# Hydrogen etching of graphene on copper after methane shut-off

## Problem

A graphene film on copper exchanges carbon with the gas through the reaction

$$\mathrm{CH_4 \rightleftharpoons C(graphene) + 2\,H_2}.$$

Take the gases as ideal and at the film temperature, $T$ = 1300 K. Write $p_i=P_i/P^\circ$ for the partial pressures relative to the standard pressure $P^\circ$ = 100000 Pa. Treat the film as a large sheet whose carbon chemical potential $\mu_{\rm gr}$ includes the binding to copper and depends on neither size nor pressure.

For decomposition (left to right), the model has an assumed standard enthalpy $\Delta h^\circ$ = 0.95 eV and an assumed standard entropy $\Delta s^\circ$ = 13 $k$ per carbon atom, both independent of temperature; $k$ is Boltzmann's constant. All numerical results belong to this model.

Hydrogen is held at 100 Pa. The methane supply is shut off at $t=0$, and pumping is taken to set its pressure:

$$P_{\rm CH_4}(t)=P_0\,e^{-t/\tau},$$

with $P_0$ = 50 Pa and an assumed residence time $\tau$ = 10 s.

The driving force $\Delta\mu$ is the decrease in Gibbs energy per carbon atom passed from gas to film. Find the threshold methane pressure and the time after which etching is possible. Can the film be etched at $t_1$ = 60 s?

## Wrong attempt

**This attempt is wrong, and so is its answer.**

The standard Gibbs energy of decomposition is $\Delta g^\circ=\Delta h^\circ-T\Delta s^\circ$ = −0.506 eV. Etching is methanation, $\mathrm{C+2H_2\to CH_4}$, with standard Gibbs energy $-\Delta g^\circ$ and equilibrium constant

$$K_{\rm m}=e^{+\Delta g^\circ/kT}. \tag{W1}$$

Its value is 0.0109. Inserting this constant in the driving force gives

$$\Delta\mu_{\rm w}=kT\ln\frac{K_{\rm m}\,p_{\rm CH_4}}{p_{\rm H_2}^2}. \tag{W2}$$

This vanishes at the pressure and time

$$p_{\rm w}=\frac{p_{\rm H_2}^2}{K_{\rm m}},\qquad t_{\rm w}=\tau\ln\frac{P_0}{p_{\rm w}P^\circ}. \tag{W3}$$

**Wrong answer:** the threshold is 9.18 Pa and is crossed after 16.9 s. At $t_1$ the driving force is −0.482 eV, so hydrogen can etch the film.

## The symptom

Put both gases at the standard pressure. Decomposition then changes the Gibbs energy by $\Delta g^\circ<0$ per atom, so growth is the downhill direction. Line (W2) instead gives $\Delta\mu_{\rm w}=kT\ln K_{\rm m}=\Delta g^\circ<0$ and predicts etching. That would raise the Gibbs energy at fixed temperature and pressure, against the second law.

The temperature dependence shows the same fault. At fixed hydrogen pressure, (W3) gives

$$\frac{d\ln p_{\rm w}}{dT}=+\frac{\Delta h^\circ}{kT^2}>0.$$

Heating would thus raise the equilibrium methane pressure. By the van 't Hoff equation, heating shifts an endothermic decomposition towards its products and must lower that pressure.

## The faulty line

Line (W1) is correct for methanation. **The fault is in (W2)**, which pairs the methanation constant with the pressure ratio that belongs to the decomposition constant $K$. Reversing a reaction inverts its constant:

$$K=\left(\frac{p_{\rm H_2}^2}{p_{\rm CH_4}}\right)_{\rm eq},\qquad K_{\rm m}=\left(\frac{p_{\rm CH_4}}{p_{\rm H_2}^2}\right)_{\rm eq}=\frac1K.$$

Both constants are dimensionless, so a check of units does not reveal the slip.

## Mended derivation

Each ideal gas has $\mu_i=\mu_i^\circ+kT\ln p_i$. Adding $dN$ carbon atoms to the film consumes $dN$ methane molecules and releases $2\,dN$ hydrogen molecules, so

$$dG=(\mu_{\rm gr}+2\mu_{\rm H_2}-\mu_{\rm CH_4})\,dN=-\Delta\mu\,dN.$$

With $\Delta g^\circ=\mu_{\rm gr}+2\mu^\circ_{\rm H_2}-\mu^\circ_{\rm CH_4}$ and $K=e^{-\Delta g^\circ/kT}$,

$$\Delta\mu=-\Delta g^\circ+kT\ln\frac{p_{\rm CH_4}}{p_{\rm H_2}^2}=kT\ln\frac{K\,p_{\rm CH_4}}{p_{\rm H_2}^2}. \tag{1}$$

A spontaneous change at fixed temperature and pressure has $dG<0$. Growth ($dN>0$) therefore requires $\Delta\mu>0$, that is,

$$\boxed{p_{\rm CH_4}>p^*=\frac{p_{\rm H_2}^2}{K}} \tag{2}$$

and net etching requires $p_{\rm CH_4}<p^*$. Both symptoms are gone: at standard pressures $\Delta\mu=-\Delta g^\circ>0$, and $d\ln p^*/dT=-\Delta h^\circ/kT^2<0$.

Inserting the methane decay in (1) gives

$$\Delta\mu(t)=kT\,\frac{t^*-t}{\tau},\qquad t^*=\tau\ln\frac{P_0}{p^*P^\circ}. \tag{3}$$

**Correct answer:** $K$ = 91.8, the threshold is 0.00109 Pa, and etching becomes possible after $t^*$ = 107 s. At $t_1$ the driving force is 0.530 eV. It is positive, so net etching is forbidden at that moment.

## Size of the error

Comparing (W2) and (W3) with (1) to (3) gives

$$\frac{p_{\rm w}}{p^*}=K^2,\qquad \Delta\mu-\Delta\mu_{\rm w}=2kT\ln K,\qquad t^*-t_{\rm w}=2\tau\ln K.$$

None of these three measures depends on the hydrogen pressure or on $P_0$.

| Quantity | Wrong | Correct | Error |
|---|---|---|---|
| Threshold methane pressure | 9.18 Pa | 0.00109 Pa | too high by a factor of 8430 |
| Time at which etching becomes possible | 16.9 s | 107 s | 90.4 s too early |
| Driving force at $t_1$ | −0.482 eV | 0.530 eV | 1.01 eV too low |

Throughout $t_{\rm w}<t<t^*$ the wrong attempt has the sign of the driving force reversed: it predicts etching while the remaining methane still favours growth.

The correct driving force $\Delta\mu$ and the wrong one $\Delta\mu_{\rm w}$ are compared as functions of the time after shut-off, for $T$ = 1300 K, $P_0$ = 50 Pa, $\tau$ = 10 s and hydrogen at 100 Pa; positive values mean growth, negative values etching. Both lines fall with the slope $-kT/\tau$, but the wrong one lies 1.01 eV lower. It therefore crosses zero at $t_{\rm w}$ = 16.9 s, while the correct one stays positive until $t^*$ = 107 s.

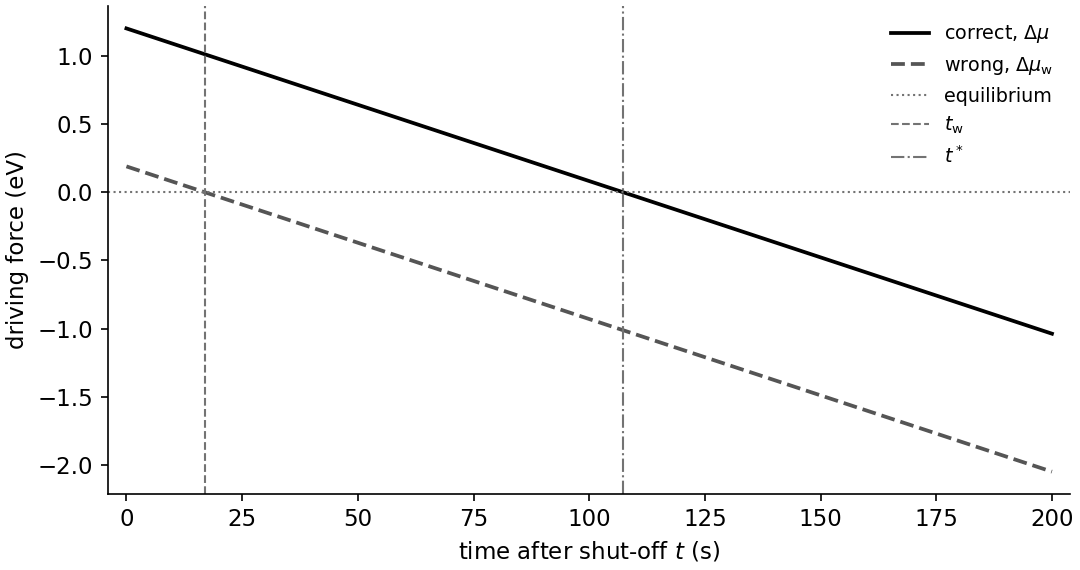

